\section*{Maximum thickness of an epitaxially stabilised polymorph}

\subsection*{Problem}

A compound is deposited from a gas onto a single-crystal substrate. It can take two crystal forms: form $s$, which is stable in the unstrained bulk, and form $m$, which is metastable there.

\begin{enumerate}
\item[(a)] Find the strain energy of a layer whose in-plane dimensions are fixed by the substrate.
\item[(b)] Write down the free energy of the layer per unit area, and find how the gas enters the comparison of the two forms.
\item[(c)] Find the amounts of material for which $m$ is stable against $s$.
\item[(d)] Express the result as a maximum thickness, in terms of energies per unit volume.
\item[(e)] Find a condition under which no layer containing both forms lies below the better of the two pure layers.
\item[(f)] Find how the maximum thickness depends on the misfit.
\item[(g)] Evaluate it for a model of anatase TiO$_2$ on LaAlO$_3$, with rutile as the competing form.
\end{enumerate}

\subsection*{Premises and conventions}

The index $i$ stands for $m$ or $s$. The results hold under the following premises.

\begin{enumerate}
\item[P1.] The temperature $T$ is uniform and fixed. Both forms have the same fixed composition. In the unstrained bulk, form $i$ has the free energy $\mu_i$ and the volume $v_i$ per formula unit, with $\Delta\mu=\mu_m-\mu_s>0$. The gas puts no mechanical load on the solid, so that the Gibbs and Helmholtz energies of the solid coincide.
\item[P2.] The layer is flat, continuous, uniform and laterally unbounded. It holds $n$ formula units per unit area of substrate, and $n$ is a continuous variable. The substrate is rigid and neither reacts nor mixes with the layer. Its bulk free energy is then the same under either form and is left out.
\item[P3.] The interface imposes on form $i$ a strain $\varepsilon_i$ that is equal in all directions of the plane, uniform through the layer and independent of $n$. For a coherent layer with in-plane lattice constant $a_i$ on a square substrate net of period $b$, this strain is the misfit $(b-a_i)/a_i$. For a layer that is not coherent, $\varepsilon_i$ is a prescribed residual strain.
\item[P4.] Each form is a mechanically stable, linearly elastic crystal of the tetragonal class $4/mmm$, with its fourfold axis along the normal of the layer. Elastic constants are isothermal, and energy densities refer to the unstrained volume.
\item[P5.] The free surface of form $i$ has the excess free energy $\sigma_i$, and its interface with the substrate has the excess free energy $\gamma_i$. Both are taken per unit area of substrate and at the imposed strain, and both are independent of $n$ and of the composition of the gas. Their sum is $G_i=\sigma_i+\gamma_i$.
\item[P6.] One form is called stable against the other if its layer has the lower free energy when both layers contain the same amount of material on the same area.
\end{enumerate}

\subsection*{(a) Strain energy of the layer}

The index $i$ is dropped in this part. Let axes 1 and 2 lie along the two $a$ axes in the plane, and axis 3 along the normal. In Voigt notation $e_1,e_2,e_3$ are relative changes of length, positive in tension, and $e_4,e_5,e_6$ are engineering shear strains. By P4 the elastic free energy per unit volume is
\begin{equation}\label{eq:hooke}
\begin{split}
w={}&\tfrac12C_{11}(e_1^2+e_2^2)+C_{12}e_1e_2+C_{13}(e_1+e_2)e_3\\
&+\tfrac12C_{33}e_3^2+\tfrac12C_{44}(e_4^2+e_5^2)+\tfrac12C_{66}e_6^2 .
\end{split}
\end{equation}
By P3 the substrate fixes $e_1=e_2=\varepsilon$ and $e_6=0$. The top surface carries no load, so the stresses $\partial w/\partial e_3$, $\partial w/\partial e_4$ and $\partial w/\partial e_5$ vanish there. Because the strain is uniform, they vanish throughout the layer. The two shear conditions read $C_{44}e_4=C_{44}e_5=0$ and give $e_4=e_5=0$. What remains of Eq.~\eqref{eq:hooke} is
\begin{equation}
w=(C_{11}+C_{12})\varepsilon^2+2C_{13}\varepsilon e_3+\tfrac12C_{33}e_3^2 .
\end{equation}
Completing the square in $e_3$ gives
\begin{equation}\label{eq:square}
w=\Bigl(C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}}\Bigr)\varepsilon^2
+\tfrac12C_{33}\Bigl(e_3+\frac{2C_{13}}{C_{33}}\varepsilon\Bigr)^2 .
\end{equation}
The condition $\partial w/\partial e_3=0$ makes the last bracket vanish, and since $C_{33}>0$ this is the minimum of $w$. The strain along the normal is therefore
\begin{equation}\label{eq:e3}
e_3=-\frac{2C_{13}}{C_{33}}\,\varepsilon ,
\end{equation}
and the strain energy per unit volume is
\begin{equation}\label{eq:w}
w=M\varepsilon^2,\qquad M=C_{11}+C_{12}-\frac{2C_{13}^2}{C_{33}} .
\end{equation}
Here $M$ is the biaxial modulus. Mechanical stability means that the quadratic form \eqref{eq:hooke} is positive for every nonzero strain. Hence $M>0$, and tension and compression of equal size raise the free energy by the same amount.

\subsection*{(b) Free energy per unit area and the role of the gas}

A formula unit of form $i$ occupies the unstrained volume $v_i$ and so stores the strain energy $w_iv_i$. Its free energy in the strained layer is
\begin{equation}\label{eq:f}
f_i=\mu_i+w_iv_i .
\end{equation}
Unit area of the layer contains $n$ such units, one free surface and one interface. By P2 and P5 its free energy is
\begin{equation}\label{eq:Phi}
\Phi_i(n)=nf_i+G_i .
\end{equation}
By P3 and P5 neither $f_i$ nor $G_i$ depends on $n$. Each form is thus represented by a straight line with slope $f_i$ and intercept $G_i$. The slope $\partial\Phi_i/\partial n=f_i$ is the chemical potential of the compound in that layer.

Let the gas be a reservoir that supplies one formula unit at the free energy cost $\mu_v$. Forming the layer from the gas then changes the free energy of solid and gas together by
\begin{equation}\label{eq:Omega}
\Omega_i(n)=n(f_i-\mu_v)+G_i-\sigma_0 ,
\end{equation}
where $\sigma_0$ is the surface energy of the bare substrate that has been covered. At equal $n$ the terms $n\mu_v$ and $\sigma_0$ are common to both forms, so
\begin{equation}\label{eq:cancel}
\Omega_m(n)-\Omega_s(n)=\Phi_m(n)-\Phi_s(n).
\end{equation}
The ranking of the two forms at a given amount is therefore independent of $\mu_v$.

The gas does decide whether a layer gains or loses material. Equation~\eqref{eq:Omega} gives $\partial\Omega_i/\partial n=f_i-\mu_v$, so growth of form $i$ lowers the free energy if $\mu_v>f_i$, and etching lowers it if $\mu_v<f_i$. For TiO$_2$ take the reaction
\begin{equation}\label{eq:reaction}
\mathrm{TiCl_4+2\,H_2O\;\rightleftharpoons\;TiO_2+4\,HCl}
\end{equation}
among ideal gases, each with the chemical potential $\mu_j^\circ+k_BT\ln\hat p_j$, where $\hat p_j$ is its partial pressure divided by the standard pressure. The cost of one formula unit is $\mu_v=\mu_{\mathrm{TiCl_4}}+2\mu_{\mathrm{H_2O}}-4\mu_{\mathrm{HCl}}$. Collecting the logarithms, and writing $\mu_v^\circ$ for the same combination of standard values, gives
\begin{equation}
\mu_v=\mu_v^\circ-k_BT\ln Q,\qquad
Q=\frac{\hat p_{\mathrm{HCl}}^{\,4}}{\hat p_{\mathrm{TiCl_4}}\,\hat p_{\mathrm{H_2O}}^{\,2}} .
\end{equation}
The growth condition $\mu_v>f_i$ becomes $Q<K_i$, with $K_i=\exp[(\mu_v^\circ-f_i)/k_BT]$. The deposition limits of the two forms are thus in the ratio
\begin{equation}\label{eq:K}
\frac{K_m}{K_s}=\exp\Bigl(-\frac{f_m-f_s}{k_BT}\Bigr).
\end{equation}

\subsection*{(c) Range of stability}

Define the cost of form $m$ per formula unit and its gain per unit area by
\begin{equation}\label{eq:defs}
\Delta f=f_m-f_s=\Delta\mu+w_mv_m-w_sv_s,\qquad \Gamma=G_s-G_m .
\end{equation}
With this order of the indices, $\Delta f>0$ favours $s$ and $\Gamma>0$ favours $m$. Subtracting Eq.~\eqref{eq:Phi} for $s$ from the same equation for $m$ gives
\begin{equation}\label{eq:D}
D(n)=\Phi_m(n)-\Phi_s(n)=n\,\Delta f-\Gamma .
\end{equation}
By P6, form $m$ is stable against form $s$ where $D<0$, that is, where $n\,\Delta f<\Gamma$. Division by $\Delta f$ keeps the direction of this inequality if $\Delta f$ is positive and reverses it if $\Delta f$ is negative. For $n>0$ the following cases exhaust the possibilities.

\begin{enumerate}
\item If $\Delta f>0$ and $\Gamma>0$, then $D$ starts negative and rises through zero. Form $m$ is stable below $n=\Gamma/\Delta f$, and form $s$ above it.
\item If $\Delta f>0$ and $\Gamma\le0$, then $D$ is positive, and form $s$ is stable at every amount.
\item If $\Delta f<0$ and $\Gamma\ge0$, then $D$ is negative, and form $m$ is stable at every amount.
\item If $\Delta f<0$ and $\Gamma<0$, then $D$ starts positive and falls through zero. Form $m$ is stable above $n=\Gamma/\Delta f$, which is now a minimum amount.
\item If $\Delta f=0$, then $D=-\Gamma$ is constant, and the sign of $\Gamma$ decides at every amount; for $\Gamma=0$ the forms tie.
\end{enumerate}

A finite maximum amount of stable form $m$ thus exists in the first case and in none of the others. It is
\begin{equation}\label{eq:nc}
n_c=\frac{\Gamma}{\Delta f}=\frac{G_s-G_m}{\mu_m-\mu_s+w_mv_m-w_sv_s},
\qquad \Gamma>0,\quad \Delta f>0 .
\end{equation}
The fourth case shows that a positive quotient is not sufficient: numerator and denominator must each be positive.

At $n_c$ the two lines \eqref{eq:Phi} cross with different slopes. The free energies of the layers are equal there, while their chemical potentials still differ by $\Delta f$. Each added formula unit costs more in form $m$ than in form $s$, and $n_c$ is the amount at which these costs have used up the gain $\Gamma$. By Eq.~\eqref{eq:K}, $\Delta f>0$ also implies $K_m<K_s$, so a gas that can grow form $m$ can grow form $s$ as well.

\subsection*{(d) The maximum thickness}

Define the nominal thickness of a layer as its unstrained volume per unit area of substrate, $h_i=nv_i$. Introduce the bulk free energies per unit volume and the ratio of the volumes,
\begin{equation}
g_i=\frac{\mu_i}{v_i},\qquad r=\frac{v_s}{v_m} .
\end{equation}
A layer of form $m$ with nominal thickness $h$ contains $n=h/v_m$ formula units per area. The same material in form $s$ has the nominal thickness $nv_s=rh$. Since $f_i=(g_i+w_i)v_i$, the two free energies to be compared are
\begin{equation}
\Phi_m=h\,(g_m+w_m)+G_m,\qquad \Phi_s=rh\,(g_s+w_s)+G_s .
\end{equation}
Equating them and solving for $h$, or multiplying Eq.~\eqref{eq:nc} by $v_m$, gives the required result:
\begin{equation}\label{eq:hc}
\boxed{\;h_c=\frac{G_s-G_m}{g_m+w_m-r\,(g_s+w_s)}
=\frac{G_s-G_m}{\Delta\mu/v_m+w_m-r\,w_s}\;}
\end{equation}
The second form follows from $g_m-rg_s=(\mu_m-\mu_s)/v_m$. The denominator equals $\Delta f/v_m$ and has the sign of $\Delta f$. Under P1--P6, and with numerator and denominator both positive, form $m$ is stable against form $s$ for $h<h_c$. In terms of the thickness, Eq.~\eqref{eq:D} reads
\begin{equation}\label{eq:Dh}
D=\Gamma\Bigl(\frac{h}{h_c}-1\Bigr).
\end{equation}

\paragraph{Equal volumes.} If $v_m=v_s$, then $r=1$, equal amounts have equal nominal thicknesses, and Eq.~\eqref{eq:hc} reduces to
\begin{equation}\label{eq:equal}
h_c=\frac{G_s-G_m}{g_m-g_s+w_m-w_s}\qquad(v_m=v_s).
\end{equation}

\paragraph{Independence of the energy zero.} The forms have the same composition, so a change of the reference energies of the elements adds one constant $\lambda$ to both $\mu_m$ and $\mu_s$. It changes $g_i$ by $\lambda/v_i$. The denominator of Eq.~\eqref{eq:hc} then changes by
\begin{equation}
\frac{\lambda}{v_m}-r\,\frac{\lambda}{v_s}=0 ,
\end{equation}
so $h_c$ is independent of the reference. The denominator of Eq.~\eqref{eq:equal} changes by $\lambda(1/v_m-1/v_s)$, which vanishes for equal volumes and is nonzero otherwise. For $v_m\ne v_s$, layers of equal thickness hold different amounts of material, and the factor $r$ is needed to remove the arbitrary constant.

\paragraph{Geometric thickness.} In the strained layer a formula unit of form $m$ occupies the volume $v_m(1+\varepsilon_m)^2(1+e_{3,m})$, with $e_{3,m}$ from Eq.~\eqref{eq:e3}. Multiplying by $n_c$ gives the distance from interface to surface at the limit,
\begin{equation}\label{eq:tc}
t_c=h_c\,(1+\varepsilon_m)^2(1+e_{3,m}).
\end{equation}
Let the conventional cell have the edges $a_m,a_m,c_m$ and hold $Z_m$ formula units, so that $v_m=a_m^2c_m/Z_m$. In a coherent layer each cell covers the area $b^2$, and a layer $N$ cells high has $n=NZ_m/b^2$. The limit, counted in cells, is therefore
\begin{equation}\label{eq:Nc}
N_c=\frac{n_cb^2}{Z_m} .
\end{equation}
With $b=a_m(1+\varepsilon_m)$, the height $N_cc_m(1+e_{3,m})$ of this column equals $t_c$ of Eq.~\eqref{eq:tc}.

\subsection*{(e) Layers that contain both forms}

Take $\Gamma>0$ and $\Delta f>0$. For this part add the premises that each region of form $i$ keeps its values of $f_i$, $\sigma_i$ and $\gamma_i$, that $n$ is the same at every point of the substrate, and that a boundary between the forms has a constant free energy $\gamma_{ms}\ge0$ per unit area.

\paragraph{Side by side.} Let form $m$ cover the fraction $x$ of the substrate and form $s$ the rest. The boundaries between the patches add a nonnegative term, so
\begin{equation}
\Phi\ \ge\ x\,\Phi_m+(1-x)\,\Phi_s\ \ge\ \min(\Phi_m,\Phi_s).
\end{equation}
The last step holds because a weighted mean is not smaller than the smaller of its two terms. No such patchwork lies below the better pure layer.

\paragraph{One above the other.} Let flat sublayers of the two forms alternate, with at least one of each and with the total amount $n_m>0$ in form $m$. Compare this stack with the pure layer of form $s$ that has the same $n$. The volume terms differ by $n_m\Delta f$. Each sublayer of form $m$ also changes the area terms by an amount $\delta$ that depends on its position. At the bottom it replaces $\gamma_s$ by $\gamma_m$ and adds one boundary. At the top it replaces $\sigma_s$ by $\sigma_m$ and adds one boundary. In the interior it adds two boundaries. Thus
\begin{equation}
\begin{gathered}
\delta_{\mathrm{bottom}}=\gamma_m+\gamma_{ms}-\gamma_s,\qquad
\delta_{\mathrm{top}}=\sigma_m+\gamma_{ms}-\sigma_s,\\
\delta_{\mathrm{interior}}=2\gamma_{ms},
\end{gathered}
\end{equation}
and, with the sum running over the sublayers of form $m$,
\begin{equation}
\Phi_{\mathrm{stack}}-\Phi_s=n_m\Delta f+\sum_k\delta_k .
\end{equation}
The first term is positive. Every $\delta_k$ is nonnegative if
\begin{equation}\label{eq:stack}
\gamma_{ms}\ \ge\ \max(\gamma_s-\gamma_m,\ \sigma_s-\sigma_m).
\end{equation}
Under this condition every stack lies above the pure layer of form $s$. Among the pure layers, patchworks and stacks, the lowest free energy then belongs to pure $m$ for $h<h_c$ and to pure $s$ for $h>h_c$. The state of lowest free energy changes through the whole depth of the layer at $h_c$.

\subsection*{(f) Dependence on the misfit}

Vary $\varepsilon_m$ while $\Gamma$, $\Delta\mu$, $w_s$ and the elastic constants stay fixed, and let $\Delta\mu>w_sv_s$. Inserting $w_m=M_m\varepsilon_m^2$ into Eq.~\eqref{eq:hc} and multiplying numerator and denominator by $v_m$ gives
\begin{equation}
h_c=\frac{v_m\Gamma}{(\Delta\mu-w_sv_s)+M_mv_m\varepsilon_m^2}.
\end{equation}
Dividing both by the bracket leads to
\begin{equation}\label{eq:misfit}
\begin{gathered}
h_c=\frac{h_0}{1+(\varepsilon_m/\varepsilon_*)^2},\\
h_0=\frac{v_m\Gamma}{\Delta\mu-w_sv_s},\qquad
\varepsilon_*=\sqrt{\frac{\Delta\mu-w_sv_s}{M_mv_m}} .
\end{gathered}
\end{equation}
The maximum thickness is an even function of the misfit. It takes its greatest value $h_0$ at zero misfit and falls to $h_0/2$ at $|\varepsilon_m|=\varepsilon_*$. At any misfit it is proportional to $\Gamma$.

\subsection*{(g) Numerical illustration: a model of anatase on LaAlO$_3$}

Form $m$ is anatase and form $s$ is rutile, both with the $c$ axis along the normal, at $T=295$~K. The conventional cells are given to hold $Z_m=4$ and $Z_s=2$ formula units.

\paragraph{Compiled values.} The room-temperature lattice constants of anatase are $a_m=3.7845$~\AA\ and $c_m=9.5143$~\AA\ (Horn 1972). Those of rutile are $a_s=4.59308$~\AA\ and $c_s=2.95889$~\AA\ (Burdett 1987). The room-temperature elastic constants of rutile are $C_{11}=268$, $C_{12}=175$, $C_{13}=147$ and $C_{33}=484$~GPa (listed in \emph{Elasticity of TiO$_2$ rutile to 1800 K}).

\paragraph{Assumed parameters.} All values in this paragraph are assumed, and the results that rest on them belong to the model. The LaAlO$_3$ substrate is represented by a rigid square net of period $b=3.79$~\AA. The anatase layer is coherent with it and has $C_{11}=330$, $C_{12}=150$, $C_{13}=140$ and $C_{33}=200$~GPa. The rutile layer is not coherent and has the residual strain $\varepsilon_s=0.2$\,\%. The bulk difference is $\Delta\mu=30$~meV per formula unit. The surface energies are $\sigma_m=0.9$ and $\sigma_s=1.4$~J\,m$^{-2}$, the interface energies are $\gamma_m=0.3$ and $\gamma_s=0.8$~J\,m$^{-2}$, and the boundary energy is $\gamma_{ms}=0.7$~J\,m$^{-2}$.

\paragraph{Volumes.} From $v_i=a_i^2c_i/Z_i$,
\begin{equation}
v_m=34.07\ \text{\AA}^3,\qquad v_s=31.21\ \text{\AA}^3,\qquad r=0.916.
\end{equation}
The volumes differ, so Eq.~\eqref{eq:hc} is the form to use.

\paragraph{Strain energies.} The misfit of the anatase layer is $\varepsilon_m=(b-a_m)/a_m=0.145$\,\%, and Eq.~\eqref{eq:e3} gives $e_{3,m}=-0.203$\,\%. Equation~\eqref{eq:w} gives the following values.
\begin{center}
\begin{tabular}{lccc}
Form & $M_i$ (GPa) & $w_i$ (MJ\,m$^{-3}$) & $w_iv_i$ (meV)\\
\hline
anatase & 284 & 0.600 & 0.128\\
rutile & 354 & 1.41 & 0.276
\end{tabular}
\end{center}

\paragraph{Signs.} The summed area terms are $G_m=1.20$ and $G_s=2.20$~J\,m$^{-2}$. Equation~\eqref{eq:defs} then gives
\begin{equation}
\Gamma=1\ \mathrm{J\,m^{-2}},\qquad \Delta f=29.85\ \mathrm{meV}.
\end{equation}
Both are positive, so the first case of part (c) applies. The differences $\gamma_s-\gamma_m=0.50$ and $\sigma_s-\sigma_m=0.50$~J\,m$^{-2}$ are both smaller than $\gamma_{ms}$, so condition \eqref{eq:stack} is met. For reaction \eqref{eq:reaction}, Eq.~\eqref{eq:K} puts the deposition limits in the ratio $K_m/K_s=0.309$.

\paragraph{Maximum thickness.} Equation~\eqref{eq:nc} gives $n_c=209$ formula units per nm$^2$. The denominator of Eq.~\eqref{eq:hc} is $\Delta\mu/v_m+w_m-rw_s=140.4$~MJ\,m$^{-3}$, and therefore
\begin{equation}
\boxed{\;h_c=7.12\ \mathrm{nm}\;}
\end{equation}
The same material as rutile has the nominal thickness $rh_c=6.53$~nm. The geometric thickness \eqref{eq:tc} of the anatase layer is $t_c=7.13$~nm. By Eq.~\eqref{eq:misfit}, zero misfit would give $h_0=7.15$~nm, and a misfit of $\varepsilon_*=2.22$\,\% would halve that value.

The plot below shows $h_c$ from Eq.~\eqref{eq:misfit} against the misfit for the assumed $\Delta\mu=30$~meV and for half and twice that value, with $\Gamma=1$~J\,m$^{-2}$, $w_s$ and the elastic constants held fixed. The misfit on LaAlO$_3$, $0.145$\,\%, lies close to the maximum, where $h_c$ is nearly inversely proportional to $\Delta\mu$ and strain hardly matters. For $|\varepsilon_m|$ well above $\varepsilon_*$ the strain energy dominates the cost of anatase, and the curves approach one another.

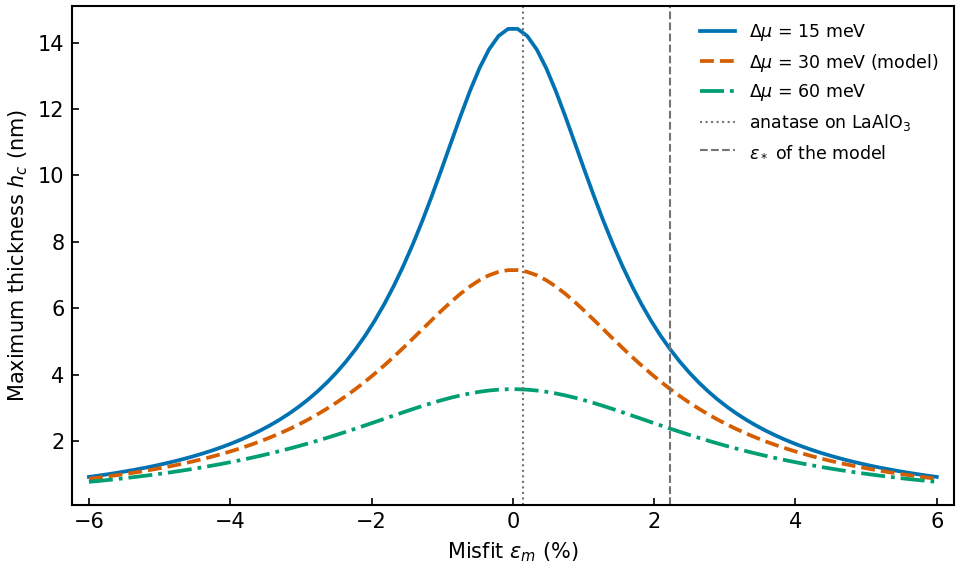

Counted in cells, the limit \eqref{eq:Nc} is $N_c=7.51$. Equation~\eqref{eq:Dh} gives $D=-0.068$~J\,m$^{-2}$ for a layer 7 cells high and $D=0.066$~J\,m$^{-2}$ for one 8 cells high. In this model the thickest anatase layer of whole cells that is stable against rutile is thus 7 cells high.